# The Rydberg–Klein–Rees inversion

## Premises

**Student:** Given the potential curve of a diatomic molecule, I can solve for its levels. You claim that the levels give back the curve through two integrals. A list of numbers cannot determine a function, so what are you assuming?

**Lecturer:** Four things. First, the nuclei move on a single Born–Oppenheimer potential $V(r)$ in a $^1\Sigma$ state, one with no electronic spin and no electronic orbital angular momentum about the axis. The radial function $\psi$ obeys

$$-\beta^2\psi''+\left[V(r)+\frac{\beta^2\lambda}{r^2}\right]\psi=E\psi,\qquad \beta=\sqrt{\frac{\hbar^2}{2\mu}},\qquad \lambda=J(J+1). \tag{1}$$

Here $r$ is the internuclear distance, $\mu$ the reduced mass and $J$ the rotational quantum number. All spectroscopic constants will be energies. To work in wavenumbers, divide every energy, and also $\beta^2$, by $hc$.

Second, $V$ is smooth and has a single minimum at $r_e>0$, with $V(r_e)=0$ and $V''(r_e)>0$. In the energy range considered, which lies below dissociation, $V'<0$ to the left of $r_e$ and $V'>0$ to the right. Each energy $E>0$ in that range therefore has two turning points, $r_1<r_e<r_2$.

Third, the levels obey the WKB condition $\int p\,dr=\pi\hbar\,(v+\tfrac12+\delta)$, where $v$ is the vibrational quantum number and the integral runs between the turning points. The radial momentum belonging to (1) is $p=(\hbar/\beta)\sqrt{E-V-\beta^2\lambda/r^2}$, so the condition reads

$$S(E,\lambda)\equiv\int_{r_1}^{r_2}\sqrt{E-V(r)-\frac{\beta^2\lambda}{r^2}}\;dr=\pi\beta\left(v+\tfrac12+\delta\right). \tag{2}$$

The shift $\delta$ is a constant, independent of $E$ and $\lambda$. First-order WKB theory has $\delta=0$, and I carry the symbol so that one derivation also covers a shifted condition.

Fourth, equation (2) defines $E(v,\lambda)$ for real $v$ and for real $\lambda$ near zero. I assume that we know the two functions

$$G(v)=E(v,0),\qquad B(v)=\left.\frac{\partial E}{\partial\lambda}\right|_{\lambda=0} \tag{3}$$

for all real $v$ from the bottom of the well up to the level of interest.

**Student:** The fourth premise swallows my objection. A spectrum has integer $v$, and it has nothing below $v=0$.

**Lecturer:** That is why it is a premise. You must choose an interpolation between the levels and continue it down to the bottom of the well. Two choices that agree at the integers can give different curves. What I shall prove is that the functions $G$ and $B$, once chosen, fix the curve.

The bottom of the well has a definite place on the $v$ axis. At $\lambda=0$ the turning points merge as $E\to0$, so $S\to0$, and (2) gives

$$G(v_{\min})=0,\qquad v_{\min}=-\tfrac12-\delta. \tag{4}$$

**Student:** And by keeping a single rotational constant, have you made the molecule a rigid rotor?

**Lecturer:** No. Definition (3) says that $E=G(v)+B(v)\lambda+O(\lambda^2)$. The centrifugal distortion terms are the higher powers of $\lambda$. They do not contribute to the first derivative at $\lambda=0$, and that derivative is all the rotational information the proof will use.

## Differentiating the quantum condition

**Student:** The unknown $V$ sits under a square root in (2), and in both limits as well. How do you get it out?

**Lecturer:** Begin by differentiating. For a positive continuous weight $w(r)$, define

$$I[w](E)=\int_{r_1(E)}^{r_2(E)}\frac{w(r)\,dr}{\sqrt{E-V(r)}},$$

where from now on the turning points are those of $\lambda=0$. The partial derivatives of $S$ at $\lambda=0$ are

$$\frac{\partial S}{\partial E}=\frac12\,I[1],\qquad \frac{\partial S}{\partial\lambda}=-\frac{\beta^2}{2}\,I[r^{-2}]. \tag{5}$$

**Student:** You ignored the motion of the limits, and your new integrand is infinite at both ends.

**Lecturer:** In Leibniz's rule, the motion of a limit is multiplied by the value of the original integrand there. The integrand of $S$ is zero at a turning point, so both boundary terms vanish. As for the infinity, $V'\neq0$ at a turning point $r_i$, so near it $E-V\approx|V'(r_i)|\,|r-r_i|$. The singularity is an inverse square root, which is integrable.

Now put $E=E(v,\lambda)$ into (2), making it an identity in $v$ and $\lambda$. Differentiate it once with respect to each variable and set $\lambda=0$:

$$\frac{\partial S}{\partial E}\,G'(v)=\pi\beta,\qquad \frac{\partial S}{\partial E}\,B(v)+\frac{\partial S}{\partial\lambda}=0.$$

With (5), and with the integrals taken at $E=G(v)$, these become

$$I[1]=\frac{2\pi\beta}{G'(v)},\qquad I[r^{-2}]=\frac{B(v)}{\beta^2}\,I[1]=\frac{2\pi}{\beta}\,\frac{B(v)}{G'(v)}. \tag{6}$$

Both integrals are positive, so $G'>0$ and $B>0$. In particular $G$ is invertible, and we may use either $E$ or $v$ as a variable of integration. The right-hand sides of (6) are known from the fourth premise, and the left-hand sides contain the unknown potential.

## The Abel inversion

**Student:** The potential is still under a square root. What have we gained?

**Lecturer:** This particular square root can be removed by one more integration. For any two numbers $V<U$, substitute $E=V+(U-V)\sin^2\theta$. Then $dE=2(U-V)\sin\theta\cos\theta\,d\theta$ and $\sqrt{(U-E)(E-V)}=(U-V)\sin\theta\cos\theta$, so

$$\int_V^U\frac{dE}{\sqrt{(U-E)(E-V)}}=\int_0^{\pi/2}2\,d\theta=\pi. \tag{7}$$

The value does not depend on $V$. To use this, fix an energy $U$ in the allowed range, divide $I[w](E)$ by $\sqrt{U-E}$, and integrate over $E$ from $0$ to $U$. The double integral covers the region $V(r)\le E\le U$ of the $(r,E)$ plane. At fixed $E$, the distance runs from $r_1(E)$ to $r_2(E)$. At fixed $r$, the energy runs from $V(r)$ to $U$, and the distances that occur lie between $r_1(U)$ and $r_2(U)$. Exchanging the order gives

$$\int_0^U\frac{I[w](E)\,dE}{\sqrt{U-E}}=\int_{r_1(U)}^{r_2(U)}dr\,w(r)\int_{V(r)}^U\frac{dE}{\sqrt{(U-E)(E-V(r))}}=\pi\int_{r_1(U)}^{r_2(U)}w(r)\,dr. \tag{8}$$

**Student:** You exchanged two integrals whose integrand diverges along the whole boundary of the region. Why is that allowed?

**Lecturer:** The integrand is measurable and non-negative, so Tonelli's theorem permits either order. One order gives a finite result, and the other must give the same result.

Now set $U=G(v)$, and change the variable on the left to $v'$ through $E=G(v')$. The differential $dE=G'(v')\,dv'$ cancels the factor $1/G'$ in (6), and by (4) the limits become $v_{\min}$ and $v$. For $w=1$ the right side of (8) is $\pi(r_2-r_1)$. For $w=r^{-2}$ it is $\pi(1/r_1-1/r_2)$. Dividing by $\pi$, we have

$$\boxed{\,r_2-r_1=2\beta\int_{v_{\min}}^{v}\frac{dv'}{\sqrt{G(v)-G(v')}}\equiv2f\,} \tag{9}$$

$$\boxed{\,\frac1{r_1}-\frac1{r_2}=\frac2\beta\int_{v_{\min}}^{v}\frac{B(v')\,dv'}{\sqrt{G(v)-G(v')}}\equiv2g\,} \tag{10}$$

These are the Rydberg–Klein–Rees formulas. With $\delta=0$ their lower limit is $-\tfrac12$.

**Student:** They are two differences. I asked for a curve.

**Lecturer:** Since $1/r_1-1/r_2=(r_2-r_1)/(r_1r_2)$, the product of the turning points is $r_1r_2=f/g$. The square of their mean is $\tfrac14(r_2-r_1)^2+r_1r_2=f^2+f/g$. The mean is positive, so

$$r_1=\sqrt{f^2+\frac fg}-f,\qquad r_2=\sqrt{f^2+\frac fg}+f,\qquad V(r_1)=V(r_2)=G(v). \tag{11}$$

As $v$ rises from $v_{\min}$, these two points trace the two walls of the well. By (9) and (10), $\beta^2g/f$ is a weighted mean of $B$ over the interval from $v_{\min}$ to $v$. When that interval shrinks, the mean tends to $B(v_{\min})$ and $f$ tends to zero, so the walls meet at

$$r_e=\frac{\beta}{\sqrt{B(v_{\min})}}. \tag{12}$$

**Student:** The integrands in (9) and (10) still diverge at $v'=v$.

**Lecturer:** Put $v'=v-u^2$. Then $|dv'|=2u\,du$, while $G(v)-G(v-u^2)=G'(v)u^2+O(u^4)$. The integrand of (9) in the variable $u$ tends to the finite value $2/\sqrt{G'(v)}$ at $u=0$, and that of (10) tends to $B(v)$ times this value.

## What each formula determines

**Student:** Why should I need rotation at all? The vibrational levels belong to $V(r)$, so they ought to determine it.

**Lecturer:** Write $\sqrt{E-V}=\tfrac12\int_V^E dU/\sqrt{E-U}$ in (2), and exchange the integrals as before:

$$S(E,0)=\frac12\int_0^E\frac{r_2(U)-r_1(U)}{\sqrt{E-U}}\,dU.$$

The potential enters through its width at each energy and in no other way. Slide both turning points by the same energy-dependent distance, keeping the second premise satisfied. You obtain a different well with the same $S(E,0)$, and hence the same $G(v)$. The rotational formula (10) removes this freedom, because sliding an interval of fixed length outward lowers $1/r_1-1/r_2$.

**Student:** Then test it. I give you equal spacings, $G=\omega_e(v+\tfrac12)$ with $\delta=0$, and a constant $B=B_e$. You had better return a parabola.

**Lecturer:** Equation (9) gives $f=2\beta\sqrt{G}/\omega_e$. A constant $B$ comes out of the integral (10), so $g=B_ef/\beta^2=f/r_e^2$ by (12). Therefore $r_1r_2=r_e^2$, and either turning point satisfies $|r-r_e^2/r|=2f$. Squaring, and putting $G=V$, gives

$$V(r)=\frac{\omega_e^2}{16\beta^2}\left(r-\frac{r_e^2}{r}\right)^2.$$

This well has the same width at every energy as the parabola $\omega_e^2(r-r_e)^2/(4\beta^2)$, so it has your equal spacings. Its midpoint, however, is $\sqrt{f^2+r_e^2}$, which moves outward with energy. Your constant $B$ has excluded the parabola.

**Student:** Where did you need the single minimum?

**Lecturer:** In identifying the region $V(r)\le U$ with one interval. If that region consisted of two intervals, the integrals over it would supply two numbers for four turning points, and (11) would not follow. The second premise also gives a test of the input: $r_1$ must fall and $r_2$ must rise as $v$ increases. If your functions $G$ and $B$ violate that ordering, no potential satisfying the premises produces them.

## The lower limit

**Student:** You have carried $\delta$ all this way. Why not set it to zero?

**Lecturer:** By (4), that would force $G(-\tfrac12)=0$. We can check this against the Schrödinger equation near the bottom of the well. Put $x=v+\tfrac12$ and $\xi=(r-r_e)/r_e$, and expand

$$V=\frac{\omega_e^2}{4B_e}\,\xi^2\left(1+a_1\xi+a_2\xi^2+\dots\right),\qquad B_e=\frac{\beta^2}{r_e^2}.$$

The kinetic operator is $-B_e\,d^2/d\xi^2$, so the quadratic term gives an oscillator with levels $\omega_ex$. In terms of its ladder operators, $\xi=sX$ with $X=b+b^\dagger$ and $s=\sqrt{B_e/\omega_e}$. The Hamiltonian for $J=0$ is

$$\frac{H}{\omega_e}=b^\dagger b+\frac12+\frac{a_1s}{4}X^3+\frac{a_2s^2}{4}X^4+O(s^3).$$

Take $s$ as small and use perturbation theory through order $s^2$. The quartic term contributes in first order, with $\langle v|X^4|v\rangle=6v^2+6v+3=6x^2+\tfrac32$. The cubic term has no diagonal element and connects $v$ with $v\pm1$ and $v\pm3$. Its second-order sum is

$$\sum_{k\ne v}\frac{|\langle k|X^3|v\rangle|^2}{v-k}=\frac{v(v-1)(v-2)}{3}+9v^3-9(v+1)^3-\frac{(v+1)(v+2)(v+3)}{3}=-30x^2-\frac72.$$

Multiply these two results by $B_ea_2/4$ and $B_ea_1^2/16$ respectively, and add them to the oscillator levels:

$$G(v)=Y_{00}+\omega_ex-\chi x^2, \tag{13}$$

$$\chi=B_e\left(\frac{15}{8}a_1^2-\frac32a_2\right),\qquad Y_{00}=B_e\left(\frac38a_2-\frac7{32}a_1^2\right).$$

So the quantum levels, continued to $v=-\tfrac12$, end at the energy $Y_{00}$, which need not be zero.

**Student:** But $Y_{00}$ cancels from every difference of levels. How can a spectrum tell you its value?

**Lecturer:** Through the rotational constants. The Hellmann–Feynman theorem applied to (1) gives $B(v)=B_e\langle(1+\xi)^{-2}\rangle$, which through order $s^2$ is $B_e(1-2\langle\xi\rangle+3\langle\xi^2\rangle)$. The oscillator has $\langle\xi^2\rangle=2s^2x$. The mean force vanishes in a stationary state, so to the same order $2\langle\xi\rangle+3a_1\langle\xi^2\rangle=0$, and $\langle\xi\rangle=-3a_1s^2x$. Hence

$$B(v)=B_e-\alpha_ex,\qquad \alpha_e=-\frac{6B_e^2}{\omega_e}(1+a_1). \tag{14}$$

Eliminating $a_2$ between $\chi$ and $Y_{00}$ leaves $Y_{00}=(B_ea_1^2-\chi)/4$. Taking $a_1$ from (14) then gives

$$Y_{00}=\frac{B_e}{4}\left(1+\frac{\alpha_e\omega_e}{6B_e^2}\right)^2-\frac{\chi}{4}. \tag{15}$$

To this order, the four constants on the right are the coefficients that describe the level differences.

Now choose $\delta$ so that (13) satisfies (4). At $x=-\delta$ the requirement is $Y_{00}-\omega_e\delta-\chi\delta^2=0$. The root that vanishes with $Y_{00}$ is

$$\delta=\frac{2Y_{00}}{\omega_e+\Omega_0},\qquad \Omega_0=\sqrt{\omega_e^2+4\chi Y_{00}}. \tag{16}$$

To first order in $Y_{00}$ this gives Kaiser's lower limit,

$$v_{\min}=-\frac12-\frac{Y_{00}}{\omega_e}.$$

**Student:** Does that free the inversion from the WKB premise?

**Lecturer:** No. It matches the constant term of the quantum levels at the bottom of the well, through order $s^2$. That the same $\delta$ serves at higher energies and at nonzero $\lambda$ remains the third premise. Since $Y_{00}$ cancels in $G(v)-G(v')$, it affects the turning points through the lower limit of (9) and (10), and it also shifts the energy assigned to them in (11).

## Closed forms for a quadratic term function

**Student:** I would like to see the two integrals done for an anharmonic well.

**Lecturer:** Adopt (13) and (14) as the functions required by the fourth premise, with $\chi>0$, over a range where $B$ and the slope $\Omega(v)=G'(v)=\omega_e-2\chi x$ are positive. Squaring the slope gives $\Omega^2=\Omega_0^2-4\chi G$. It follows that $\Omega(v_{\min})=\Omega_0$ and

$$G(v)-G(v')=\frac{\Omega(v')^2-\Omega(v)^2}{4\chi}.$$

Use $z=\Omega(v')$ as the variable, with $dv'=-dz/(2\chi)$. Equation (9) becomes

$$f=\frac{\beta}{\sqrt\chi}\int_{\Omega(v)}^{\Omega_0}\frac{dz}{\sqrt{z^2-\Omega(v)^2}}=\frac{\beta L}{\sqrt\chi},\qquad L=\operatorname{arcosh}\frac{\Omega_0}{\Omega(v)}=\operatorname{artanh}\frac{2\sqrt{\chi G}}{\Omega_0}. \tag{17}$$

For (10), write the rotational constant in terms of the slope:

$$B(v')=B_e-\frac{\alpha_e\omega_e}{2\chi}+\frac{\alpha_e}{2\chi}\,\Omega(v').$$

The constant part multiplies the integral just done. In the remaining part $\Omega(v')\,dv'=dE$, and $\int_0^GdE/\sqrt{G-E}=2\sqrt G$. Therefore

$$g=\frac1\beta\left[\left(B_e-\frac{\alpha_e\omega_e}{2\chi}\right)\frac{L}{\sqrt\chi}+\frac{\alpha_e}{\chi}\sqrt G\right]. \tag{18}$$

## A numerical illustration

**Student:** Now put in numbers.

**Lecturer:** Take a model of a $^1\Sigma$ state of the process gas Cl$_2$, with two atoms of given mass 34.96885 amu. In wavenumber units, $\beta^2$ = 0.9642 cm$^{-1}$ Å$^2$. The four constants are assumed parameters: $\omega_e$ = 560 cm$^{-1}$, $\chi$ = 3 cm$^{-1}$, $B_e$ = 0.25 cm$^{-1}$ and $\alpha_e$ = 0.0015 cm$^{-1}$. I also assume that (13) and (14) hold up to $v=30$. The results belong to this model, and they are not data on the real molecule.

Equation (15) gives $Y_{00}$ = −0.0939 cm$^{-1}$. Equations (16) and (4) then give $v_{\min}$ = -0.499832, and (12) places the minimum at 1.9638 Å. At $v=30$ the slope is 377 cm$^{-1}$ and $B$ is 0.204 cm$^{-1}$. Both decrease with $v$ and are still positive there, so (17) and (18) apply throughout. With (11) they give:

| $v$ | $G$ (cm$^{-1}$) | $f$ (Å) | $g$ (Å$^{-1}$) | $r_1$ (Å) | $r_2$ (Å) |
|---|---|---|---|---|---|
| 0 | 279.2 | 0.0588 | 0.01522 | 1.9079 | 2.0255 |
| 10 | 5549.2 | 0.2825 | 0.07016 | 1.7439 | 2.3089 |
| 20 | 10219.2 | 0.4159 | 0.09893 | 1.6763 | 2.5082 |
| 30 | 14289.2 | 0.5381 | 0.12227 | 1.6277 | 2.7040 |

From each level to the next up to $v=30$, $r_1$ falls and $r_2$ rises, as the second premise demands. At $v=30$ the inner turning point lies 0.336 Å inside the minimum and the outer one lies 0.740 Å outside it, so the well opens mainly outward.

The potential $V(r)$ that (11), (17) and (18) give for these four constants is plotted against $r$ up to the energy of $v=30$, with the turning points of the table marked. The two walls meet at $r_e$ = 1.9638 Å. The inner wall climbs steeply, while the outer one rises more slowly and reaches the same energy about twice as far from the minimum.

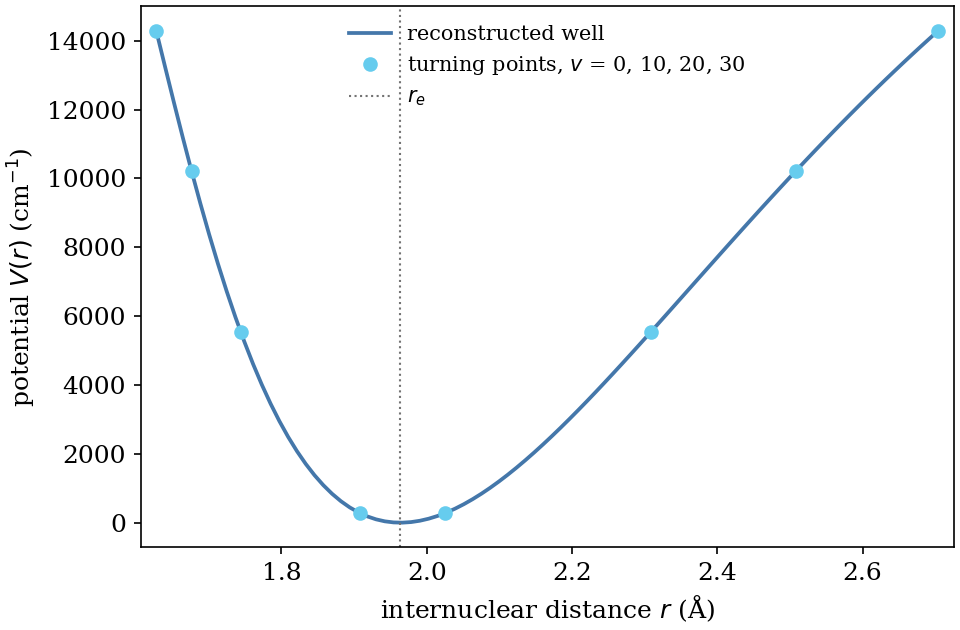

**Student:** How much of that depends on the shifted lower limit?

**Lecturer:** Repeat the calculation with $Y_{00}=0$ and $v_{\min}=-\tfrac12$. The width at $v=0$ becomes larger by 2.0 × 10⁻⁵ Å, which is a fraction 1.7 × 10⁻⁴ of its value.

**Student:** And does the curve return the levels you started from?

**Lecturer:** Take the energy 10219.2 cm$^{-1}$ and integrate numerically over the reconstructed well. The quantum condition (2) returns $v$ = 20.0000. The ratio $\beta^2I[r^{-2}]/I[1]$ in (6) returns $B$ = 0.21925 cm$^{-1}$, and the input function (14) at $v=20$ is 0.21925 cm$^{-1}$.